# The range of order along a row of sites

Molecules adsorb on a long row of sites, and each one blocks the two sites beside its own. Otherwise they do not interact. A permitted arrangement of $N$ molecules has weight $z^N$, where the activity $z$ rises with gas pressure. The matrix

$$T=\begin{pmatrix}1&\sqrt z\\ \sqrt z&0\end{pmatrix}$$

carries these weights from one site (empty or filled) to the next, and the zero forbids filled neighbours. Its trace and determinant fix its two eigenvalues: $\lambda_0+\lambda_1=1$ and $\lambda_0\lambda_1=-z$. Both conditions can be drawn.

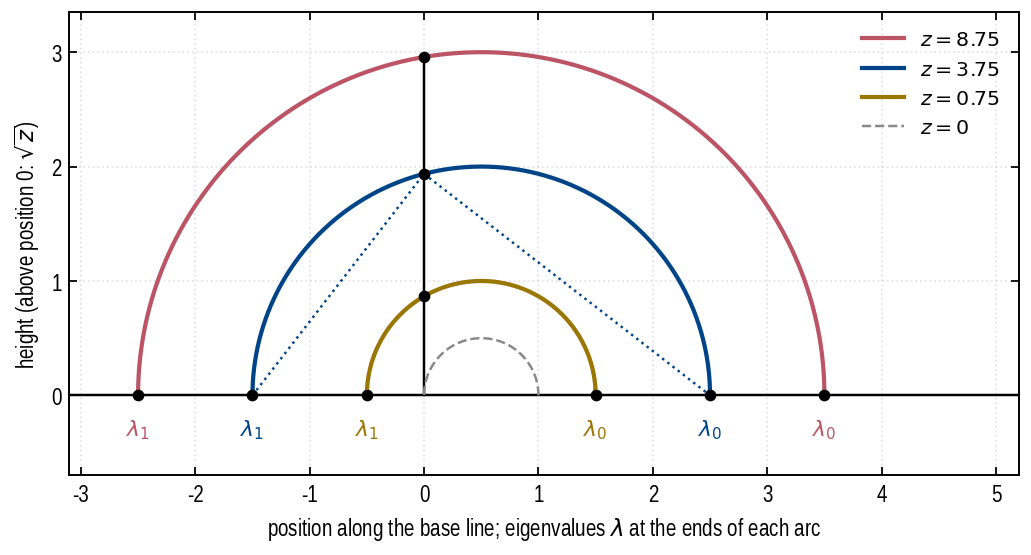

The sum places the midpoint of the eigenvalues at $\tfrac12$, so all the arcs share one centre. The product sets their size. Follow the dotted lines on the blue arc: they meet at a right angle, as lines from the ends of a diameter to a point on its semicircle always do. The vertical line cuts this triangle into two similar ones, so its height $h$ satisfies

$$\frac{h}{|\lambda_1|}=\frac{\lambda_0}{h},\qquad h^2=\lambda_0|\lambda_1|=z .$$

The height above position 0 is therefore $\sqrt z$, the off-diagonal entry of $T$. Raising the activity lifts this point and pushes the two eigenvalues apart.

What does the size of an arc mean for the molecules? Knowing that one site is filled changes the chance of finding a molecule $r$ sites away. This correlation varies as $(\lambda_1/\lambda_0)^r$. Since $\lambda_1$ is negative, its sign alternates from site to site, and its strength decays as $e^{-r/\xi}$, with

$$\frac1\xi=\ln\frac{\lambda_0}{|\lambda_1|}.$$

The correlation length $\xi$ is measured in site spacings. For the blue arc, the ends give $1/\xi=\ln(2.5/1.5)=0.511$, so $\xi=1.96$. Now read the height of the top of that arc. Do the same for the largest arc, whose ends give $\xi=2.97$. In both cases the radius is almost the correlation length.

The reason lies in the common centre. With radius $R$, the eigenvalues are $\tfrac12\pm R$, and for large $R$

$$\frac1\xi=\ln\frac{R+\frac12}{R-\frac12}\approx\frac1R .$$

So the arc shows directly how far the alternating pattern reaches. On the dashed arc one eigenvalue is zero, and there is no correlation between different sites.

The picture also settles whether the row can order completely. That would require $|\lambda_1|=\lambda_0$, with the two ends equally far from position 0. But the centre stays at $\tfrac12$, so the right end is always farther away, by exactly 1. Since $R=\sqrt{\tfrac14+z}$, the range of the pattern grows without limit as $z$ increases, yet remains finite at every finite activity. A single row has no ordering transition.